\section*{Reading the miscut of a (111) germanium layer from one twin grain}

A twin grain can present a surface orientation that differs from that of the layer around it. This page derives the orientation rule for first-order twins and then runs it backwards: three angles read in one twin grain yield the type of twin plane and the tilt of the surface away from (111).

\subsection*{The record}

A germanium layer, nominally (111), was amorphised by implantation and regrown in the solid phase. Its surface normal is specified to lie within $2^\circ$ of a $\langle111\rangle$ direction of the regrown parent crystal. In one twin grain the angles between the surface normal and the grain's three cube axes were recorded. The values are made for this exercise and rounded as data are:
\begin{equation}
\alpha_1=15.2^\circ,\qquad \alpha_2=79.1^\circ,\qquad \alpha_3=79.7^\circ .
\end{equation}
Each angle has the standard error $\sigma=0.1^\circ$, rounding included, and the three errors are independent. The sense of each axis is chosen so that its angle is acute, and axis 1 is the nearest one.

Wanted are the twin plane, the tilt of the surface, and their errors. The premises are a cubic, unstrained lattice and an undistorted first-order twin, that is, the mirror image of the parent in one $\{111\}$ plane.

\subsection*{The orientation rule}

Let $\mathbf m$ be the normal of the twin plane with components $\pm1$, so that $\mathbf m\cdot\mathbf m=3$. Reflection in this plane is the symmetric matrix
\begin{equation}
M=I-\tfrac23\,\mathbf m\mathbf m^{T},\qquad M^2=I .
\end{equation}
The cube axes $\mathbf a_i$ of the parent become $M\mathbf a_i$ in the twin. The surface normal $\mathbf n$ stays fixed in space, and its components along the twin's axes are $\mathbf n\cdot M\mathbf a_i=(M\mathbf n)\cdot\mathbf a_i$. The twin's surface indices are therefore those of
\begin{equation}
\mathbf n'=M\mathbf n=\mathbf n-\tfrac23(\mathbf n\cdot\mathbf m)\,\mathbf m .
\end{equation}
The point group of the diamond structure contains all permutations and sign changes of the cube axes, so $\mathbf n'$ may be quoted as a family. Going through the four planes $(111)$, $(\bar111)$, $(1\bar11)$ and $(11\bar1)$ gives:

\begin{center}
\begin{tabular}{llll}
Layer & $|\mathbf n\cdot\mathbf m|$ & Number of planes & Twin surface \\
\hline
(001) & 1 & 4 & $\{221\}$ \\
(111) & 3 & 1 (parallel to surface) & $\{111\}$ \\
(111) & 1 & 3 (inclined) & $\{511\}$ \\
(110) & 2 & 2 & $\{411\}$ \\
(110) & 0 & 2 & $\{110\}$ \\
\end{tabular}
\end{center}

For example, $\mathbf n=(1,1,1)$ and $\mathbf m=(-1,1,1)$ have $\mathbf n\cdot\mathbf m=1$, and $\mathbf n'=\tfrac13(5,1,1)$.

\subsection*{Step 1: find the twin plane}

Because $M^2=I$, the same reflection leads from the twin back to the parent. Form the vector $\mathbf g=(\cos\alpha_1,\cos\alpha_2,\cos\alpha_3)$ from the record and reflect it in each of the four planes. A vector $\mathbf x$ makes the angle $\theta$ with its nearest $\langle111\rangle$ direction, where
\begin{equation}
\cos\theta=\frac{|x_1|+|x_2|+|x_3|}{\sqrt3\,|\mathbf x|} .
\end{equation}

\begin{center}
\begin{tabular}{lc}
Operation on $\mathbf g$ & $\theta$ (degrees) \\
\hline
none (grain is the parent) & 39.7 \\
reflection in $(111)$ & 30.9 \\
reflection in $(\bar111)$ & 0.8 \\
reflection in $(1\bar11)$ & 21.4 \\
reflection in $(11\bar1)$ & 22.0 \\
\end{tabular}
\end{center}

The reflection in $(\bar111)$ meets the specification of $2^\circ$, and the other four rows violate it. Every other row exceeds the limit by more than $100\,\sigma$. Turning $\mathbf g$ through a small angle changes each $\theta$ by at most that angle, so errors of the size of $\sigma$ do not alter the choice.

The reflected vector lies near $(1,1,1)$, and $\mathbf m=(-1,1,1)$ is inclined to that direction. The grain is thus an inclined-plane twin. Which of the three inclined planes of the parent it used remains open, because the axes were labelled within the grain and the three planes are equivalent under rotation about $[111]$.

\subsection*{Step 2: relate the angles to the tilt}

Describe the parent's surface normal by two tilt components $u$ and $v$, in radians:
\begin{equation}
\mathbf n\propto\mathbf r+u\,\mathbf e_1+v\,\mathbf e_2,
\end{equation}
\begin{equation}
\mathbf r=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf e_1=\frac{(-2,1,1)}{\sqrt6},\quad
\mathbf e_2=\frac{(0,-1,1)}{\sqrt2}.
\end{equation}
These three vectors are orthonormal. Since $\mathbf m\cdot\mathbf e_1>0$ and $\mathbf m\cdot\mathbf e_2=0$, a positive $u$ tilts the surface normal towards the twin-plane normal, and $v$ tilts it sideways. Reflection gives
\begin{equation}
M\mathbf r=\frac{(5,1,1)}{3\sqrt3},\quad
M\mathbf e_1=\frac{(2,-5,-5)}{3\sqrt6},\quad
M\mathbf e_2=\mathbf e_2 .
\end{equation}
At zero tilt the angles are
\begin{equation}
\alpha_1^0=\arccos\frac{5}{3\sqrt3}=15.79^\circ,\qquad
\alpha_2^0=\alpha_3^0=\arccos\frac{1}{3\sqrt3}=78.90^\circ .
\end{equation}
Their sines are $\sqrt2/(3\sqrt3)$ and $\sqrt{26}/(3\sqrt3)$. The normalisation of $\mathbf n$ differs from one in second order, so to first order a change $\delta n'_i$ of a component changes its angle by $-\delta n'_i/\sin\alpha_i^0$. With $d_i=\alpha_i-\alpha_i^0$ this yields
\begin{equation}
d_1=-u,\qquad
d_2=\frac{5u+3\sqrt3\,v}{2\sqrt{13}},\qquad
d_3=\frac{5u-3\sqrt3\,v}{2\sqrt{13}} .
\end{equation}

\subsection*{Step 3: solve for the tilt}

There are three data and two unknowns. With equal, independent errors, minimise the sum of squared differences between the measured $d_i$ and these expressions. The sum of squared coefficients is $1+25/26=51/26$ for $u$ and $27/26$ for $v$. The mixed term cancels between $d_2$ and $d_3$, and the two normal equations separate:
\begin{equation}
\hat u=\frac{26}{51}\left[-d_1+\frac{5(d_2+d_3)}{2\sqrt{13}}\right],\qquad
\hat v=\frac{\sqrt{13}}{3\sqrt3}\,(d_2-d_3).
\end{equation}
The formulas hold in degrees as well, since they are linear. The record gives
\begin{equation}
\hat u=0.65^\circ,\qquad |\hat v|=0.42^\circ .
\end{equation}
Exchanging the labels of axes 2 and 3 leaves $\hat u$ unchanged and reverses $\hat v$. The three angles therefore fix the magnitude of the sideways tilt and leave its sign open.

The tilt component $u$ is varied in the plot of the deviations $d_i$, computed from the full arccosines with $v$ held at $\hat v=-0.42^\circ$, the sign that belongs to the axis labels of the record. As $u$ grows, $d_1$ falls while $d_2$ and $d_3$ rise, and the sideways tilt keeps the latter two apart. The recorded deviations, drawn at $\hat u=0.65^\circ$, lie close to their three curves.

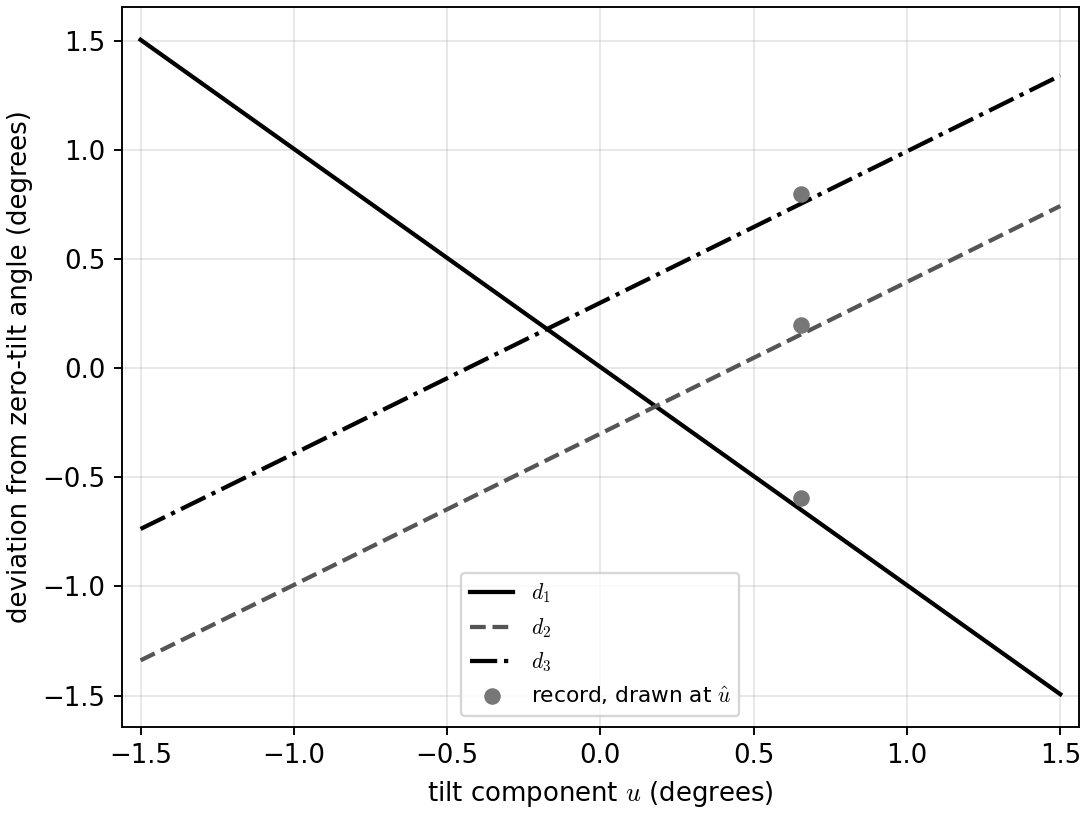

To test the linear step, insert $\hat u$ and $\hat v$ into the full arccosines and apply the estimator to the angles so obtained. Each component returns to within a tenth of its standard error, derived next.

\subsection*{How data errors carry through}

Each estimate is a linear combination of the $d_i$. Its variance is $\sigma^2$ times the sum of its squared coefficients:
\begin{equation}
\sigma_u^2=\frac{26}{51}\,\sigma^2,\qquad
\sigma_v^2=\frac{26}{27}\,\sigma^2,\qquad
\mathrm{cov}(\hat u,\hat v)=0 .
\end{equation}
Here $\sigma_u=0.071^\circ$ and $\sigma_v=0.098^\circ$.

The total tilt is $\tau=\sqrt{u^2+v^2}$ to first order, and its azimuth from $\mathbf e_1$ has the magnitude $\varphi=\arctan(|v|/u)$ for $u>0$. Differentiation gives
\begin{equation}
\sigma_\tau^2=\frac{u^2\sigma_u^2+v^2\sigma_v^2}{\tau^2},\qquad
\sigma_\varphi^2=\frac{v^2\sigma_u^2+u^2\sigma_v^2}{\tau^4}.
\end{equation}
The results are $\tau=0.77^\circ\pm0.08^\circ$ and $\varphi=33^\circ\pm7^\circ$. The factor $1/\tau^4$ shows why a small tilt has a poorly determined azimuth: at fixed $\varphi$, halving $\tau$ doubles $\sigma_\varphi$.

\textbf{Compared with reading the parent.} In the parent all three angles start from $\arccos(1/\sqrt3)$, whose squared sine is $2/3$. The same least-squares argument gives the variance $\tfrac23\sigma^2$ for both components. The twin reading is more precise for $u$, because $26/51<2/3$, and less precise for $v$, because $26/27>2/3$.

\subsection*{Use the spare datum}

One combination of the data contains neither $u$ nor $v$:
\begin{equation}
w=\frac{5}{\sqrt{13}}\,d_1+d_2+d_3,\qquad
\sigma_w^2=\left(\frac{25}{13}+2\right)\sigma^2=\frac{51}{13}\,\sigma^2 .
\end{equation}
Its expected value is zero to first order. The record gives $w=0.17^\circ$ with $\sigma_w=0.20^\circ$. The deviation is smaller than one standard error, so the three angles are consistent with the model.

The same quantity responds to a common offset $b$ in all three angles. Such an offset changes the results by
\begin{equation}
\Delta\hat u=\frac{26}{51}\left(\frac{5}{\sqrt{13}}-1\right)b,\qquad
\Delta\hat v=0,\qquad
\Delta w=\left(\frac{5}{\sqrt{13}}+2\right)b .
\end{equation}
If all of $w$ came from an offset, then $b=0.05^\circ$, and correcting for it would lower $\hat u$ by $0.010^\circ$. This is less than $\sigma_u$.

\subsection*{What to enter in the sample log}

\begin{itemize}
\item Grain type: first-order twin on an inclined $\{111\}$ plane, with a surface near $\{511\}$.
\item Tilt towards the twin-plane normal: $0.65^\circ\pm0.07^\circ$.
\item Sideways tilt, sign open: $0.42^\circ\pm0.10^\circ$.
\item Angle between the surface normal and the twin-plane normal: $69.9^\circ\pm0.1^\circ$.
\end{itemize}

The last entry follows from
\begin{equation}
\cos\beta=\frac{\mathbf n\cdot\mathbf m}{|\mathbf n|\,|\mathbf m|}
=\frac{1+2\sqrt2\,u}{3\sqrt{1+u^2+v^2}} .
\end{equation}
To first order $\beta=\arccos\tfrac13-u$, so $\beta$ inherits the standard error of $\hat u$, and the open sign of $\hat v$ does not affect it.